QUESTION

Annealed Ni/GaN contact: which barrier does the saturation current give if the barrier varies over the area?

I model an annealed Ni/GaN Schottky contact as many small thermionic patches in parallel. Their barrier heights follow a Gaussian distribution with mean φ_m and standard deviation s = 0.06 eV.

(i) Which single barrier height reproduces the total saturation current density J_s at 400 K?
(ii) How must J_s(T) be plotted so that the slope gives φ_m and the intercept gives the Richardson constant?
(iii) In this model the slope of ln(J_s/T²) against 1/T gives a lower barrier than J_s itself gives at the same temperature. Why?

ANSWER

The single barrier is φ_ap = φ_m − s²/(2kT). Subtracting s²/(2k²T²) from ln(J_s/T²) makes the plot against 1/T a straight line with slope −φ_m/k, and its intercept gives the Richardson constant. The slope of the unsubtracted plot gives φ_m − s²/(kT), which lies below φ_m by twice as much as φ_ap does. The derivation follows.

Conventions and premises

Barrier heights φ, φ_m and the deviation s are energies, measured from the Fermi level of the metal. k is the Boltzmann constant, q the elementary charge (positive), and β = 1/(kT). A forward voltage V > 0 makes the metal positive against the n-type GaN, and forward current counts as positive.

(P1) The conduction electrons have one spherical parabolic band with effective mass m and two spin states. Their occupation is taken as the Boltzmann factor; section 3 bounds the error of this.

(P2) Current flows over the top of the barrier. Every electron that crosses the plane of the barrier top towards the metal is collected. There is no tunnelling and no reflection, and the electron quasi-Fermi level in the GaN is flat up to that plane.

(P3) All patches have the same temperature and the same voltage. Each emits according to its own barrier, independently of its neighbours, and the barriers do not depend on V.

(P4) The fraction of the contact area with a barrier between φ and φ + dφ is P(φ)dφ, where

P(φ) = exp[−(φ − φ_m)²/(2s²)] / (s√(2π)).

φ_m and s are the same at all temperatures of the measurement.

1. The current of one patch

Take zero bias first. An electron at the barrier top with momentum p has energy φ + p²/(2m) above the Fermi level. There are 2/h³ states per unit volume of space and momentum. The one-way current density towards the metal, along x, is therefore

j_s(φ) = q (2/h³) ∫ (p_x/m) exp{−β[φ + p²/(2m)]} d³p, with p_x > 0.

The exponential factorises into the three momentum components. The x integral is

∫₀^∞ (p_x/m) exp[−βp_x²/(2m)] dp_x = 1/β = kT,

and each of the two transverse integrals is √(2πmkT). Their product is 2πmkT, so

j_s(φ) = A_R T² exp(−βφ), A_R = 4πqmk²/h³. (1)

A_R is the Richardson constant for the mass m.

At zero bias the net current vanishes, so an equal current flows from the metal into the GaN. A forward voltage V raises the quasi-Fermi level of the GaN by qV relative to the metal. This multiplies the flow out of the GaN by exp(qV/kT). The flow out of the metal depends on φ, which is measured from the metal's own Fermi level, and stays as it was. The net current density of the patch is

j(φ,V) = j_s(φ) [exp(qV/kT) − 1]. (2)

2. Adding the patches

Currents of parallel patches add. Dividing the total current by the total area weights each patch with its area fraction. The bracket in (2) is common to all patches by P3 and comes out of the sum. The whole contact therefore obeys

J(V) = J_s [exp(qV/kT) − 1],

J_s = A_R T² Q(β), Q(β) = ∫ P(φ) exp(−βφ) dφ. (3)

The voltage dependence is that of a uniform contact. In this model the spread of barriers shows in the size and the temperature dependence of J_s.

With the Gaussian P, the exponent in Q is −(φ − φ_m)²/(2s²) − βφ. Completing the square gives

(φ − φ_m)²/(2s²) + βφ = (φ − φ_m + βs²)²/(2s²) + βφ_m − β²s²/2. (4)

To check (4), expand the square on the right. Its cross term is β(φ − φ_m) and its last term is β²s²/2. The last term cancels against −β²s²/2, and the cross term together with βφ_m gives βφ.

The first term on the right of (4) describes a Gaussian of unchanged width, centred at φ_m − βs². Its integral over all φ is s√(2π), which cancels the normalisation of P. What remains is

Q(β) = exp(−βφ_m + β²s²/2),

J_s = A_R T² exp[−φ_m/(kT) + s²/(2k²T²)]. (5)

The spread multiplies the current of a uniform contact with barrier φ_m by exp[s²/(2k²T²)]. This factor exceeds 1 for every s > 0, because the exponential weight favours the low patches more than it penalises the high ones.

3. The Gaussian tail and the Boltzmann factor

The integral in (3) runs over all φ, including low and negative values where Boltzmann occupation fails. The resulting error can be bounded.

For a state at energy E above the Fermi level, put x = E/(kT). The Fermi occupation 1/(eˣ + 1) is smaller than e⁻ˣ by the relative amount e⁻ˣ/(1 + e⁻ˣ). This amount is below 1 for every x, and it is also below e⁻ˣ. Now split the patches at φ_c = 10kT:

– Patches with φ ≥ φ_c have E ≥ 10kT, so (1) overestimates their zero-bias one-way current by a relative amount below e⁻¹⁰.
– Patches with φ < φ_c have their current overestimated by at most the whole amount that (1) assigns to them.

By (4), the current is distributed over φ as a Gaussian with centre φ_m − s²/(kT) and width s. The share that (5) assigns to patches below φ_c is therefore

w_c = ½ erfc{[φ_m − s²/(kT) − φ_c]/(s√2)}. (6)

The relative error of (5) from using Boltzmann occupation is thus at most e⁻¹⁰ + w_c. The illustration below evaluates this bound.

4. The apparent barrier

The apparent barrier φ_ap is the height of a uniform barrier that gives the same J_s with the same A_R at the same temperature:

J_s = A_R T² exp[−φ_ap/(kT)], or φ_ap = kT ln(A_R T²/J_s). (7)

Inserting (5) gives

φ_ap = φ_m − s²/(2kT). (8)

This answers (i). The apparent barrier rises with temperature although no patch changes its barrier. If barriers are quoted as voltages, Φ = φ/q and σ = s/q, then (8) reads Φ_ap = Φ_m − qσ²/(2kT).

Definition (7) needs the true A_R. If another constant A′ is inserted instead, the result is φ_ap + kT ln(A′/A_R). The added term is proportional to T and distorts the temperature dependence in (8).

5. Why the slope gives a lower barrier

A logarithm needs a pure number, so let A₀ = 1 A cm⁻² K⁻² and define

y = ln[J_s/(A₀T²)] = ln(A_R/A₀) − βφ_m + β²s²/2. (9)

A Richardson plot shows y against 1/T. Since β = (1/k)(1/T), the barrier read from its local slope is

ε = −k dy/d(1/T) = −dy/dβ = φ_m − s²/(kT). (10)

The shift from φ_m is twice that in (8).

The reason follows from (3). Differentiating −ln Q under the integral gives

ε = ∫ φ P(φ) exp(−βφ) dφ / Q(β).

This is the mean barrier of the patches, each weighted by the current it carries. The slope thus reports where the current flows at that temperature.

The apparent barrier is a different average. From (3) and (7), φ_ap = −(1/β) ln Q(β). Because P is normalised, Q(0) = 1, and integrating ε = −d ln Q/dβ from zero gives

φ_ap(β) = (1/β) ∫₀^β ε(β′) dβ′.

The apparent barrier is the mean of the slope barrier over all β′ from 0 to β. As ε falls linearly from φ_m, its mean has fallen by half as much as its end value. This answers (iii).

The intercept is affected as well. The tangent to (9) at β, extended to 1/T = 0, has the value y − β dy/dβ = ln(A_R/A₀) − β²s²/2. Read as a Richardson constant, it gives

A_tan = A_R exp[−s²/(2k²T²)], (11)

which is smaller than A_R for every s > 0.

6. The plot that recovers φ_m and A_R

Move the quadratic term of (9) to the left:

Y = ln[J_s/(A₀T²)] − s²/(2k²T²) = ln(A_R/A₀) − (φ_m/k)(1/T). (12)

By P4 the right side is linear in 1/T. The slope is −φ_m/k, and the intercept at 1/T = 0 is ln(A_R/A₀). This answers (ii).

The value of s in (12) must be that of the contact. With a trial value s′, the plotted quantity becomes

Y′ = ln(A_R/A₀) − βφ_m + (s² − s′²)β²/2.

It is straight for s′ = s and curved for any other positive s′. It bends upwards if s′ is too small and downwards if s′ is too large.

The premise of a fixed mean can be relaxed in one way. Let φ_m = φ₀ − γT with constant γ, and keep s fixed. Then −φ_m/(kT) = −φ₀/(kT) + γ/k. The plot stays straight, its slope gives φ₀, and its intercept gives A_R exp(γ/k) in place of A_R.

7. Finding s from the same data

Equation (9) is a quadratic in β with three unknowns: A_R, φ_m and s. Three temperatures suffice to find them. Let β₁ < β₂ < β₃, with values y₁, y₂, y₃. Between two points, the difference quotient of (9) is

(y_j − y_i)/(β_j − β_i) = −φ_m + s²(β_i + β_j)/2.

Subtracting the quotient for the pair 1,2 from that for the pair 2,3 removes φ_m and leaves s²(β₃ − β₁)/2. Hence

s² = [2/(β₃ − β₁)] [(y₃ − y₂)/(β₃ − β₂) − (y₂ − y₁)/(β₂ − β₁)]. (13)

A_R has dropped out, so s is found without a prior value of the Richardson constant. Equation (12) then gives φ_m and A_R.

If the curvature is ignored and a straight line is drawn through points 1 and 3 of the uncorrected plot, the difference quotient shows that its barrier is φ_m − s²(β₁ + β₃)/2. Extending this line to β = 0 gives the prefactor A_R exp(−s²β₁β₃/2).

8. Numerical illustration

Take a model contact of the annealed Ni/GaN kind with s = 0.06 eV at 400 K. The mean barrier φ_m = 1.0 eV and the effective mass m = 0.2 electron masses are assumed, so the results are those of the model.

Equation (1) gives A_R = 24.0 A cm⁻² K⁻². At 400 K:

kT = 34.5 meV
s²/(2kT) = 52.2 meV
apparent barrier (8): φ_ap = 0.948 eV
slope barrier (10): ε = 0.896 eV
enhancement of J_s by the spread: exp[s²/(2k²T²)] = 4.55
saturation current density (5): J_s = 4.40 × 10⁻⁶ A cm⁻²

The bound e⁻¹⁰ + w_c of section 3 is 4.5 × 10⁻⁵ for this contact.

Temperature is varied in the plot of the apparent barrier φ_ap and the slope barrier ε, with s = 0.06 eV and φ_m = 1.0 eV held fixed. Both barriers rise towards φ_m as the contact gets warmer, and at every temperature ε lies twice as far below φ_m as φ_ap does.

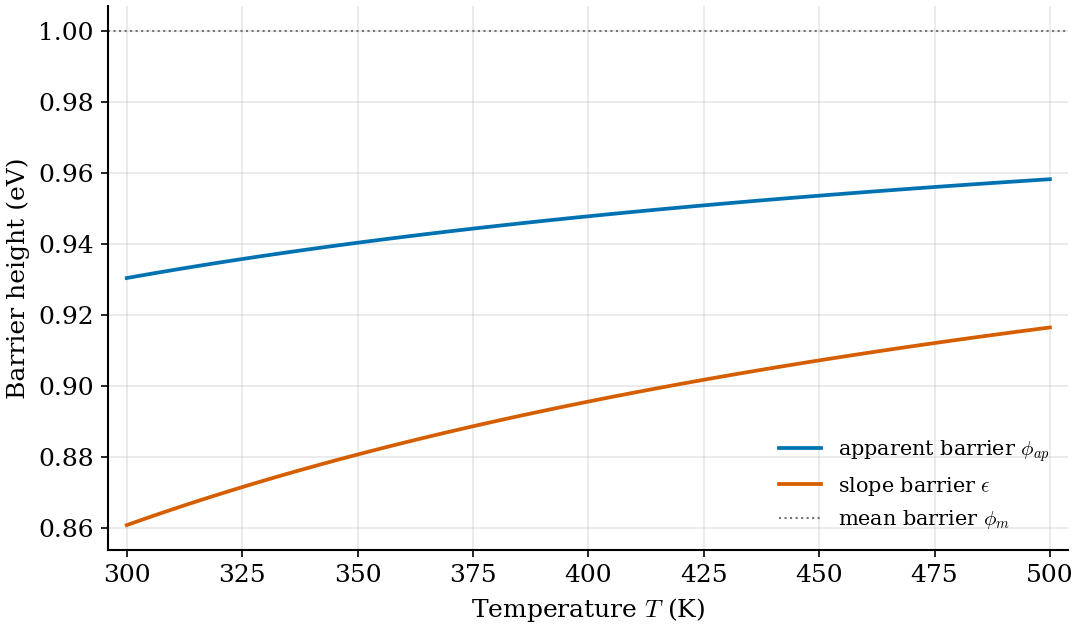

To test the recovery, J_s is now computed at three temperatures by numerical integration of (3) over the patches, without using (5):

T₁ = 450 K: β₁ = 25.7878 eV⁻¹, y₁ = -21.41130
T₂ = 400 K: β₂ = 29.0113 eV⁻¹, y₂ = -24.31682
T₃ = 350 K: β₃ = 33.1558 eV⁻¹, y₃ = -27.99752

With unrounded values, (13) returns s = 0.0600 eV. Subtracting s²β²/2 from y₁ and y₃ gives

Y₁ = -22.60832, Y₃ = -29.97627.

The line through these two points has

φ_m = −(Y₃ − Y₁)/(β₃ − β₁) = 1 eV,
A_R = A₀ exp(Y₁ + β₁φ_m) = 24.0 A cm⁻² K⁻²,

which are the values put in. The line through the uncorrected points 1 and 3 gives instead a barrier of 0.894 eV and a Richardson constant of 5.16 A cm⁻² K⁻².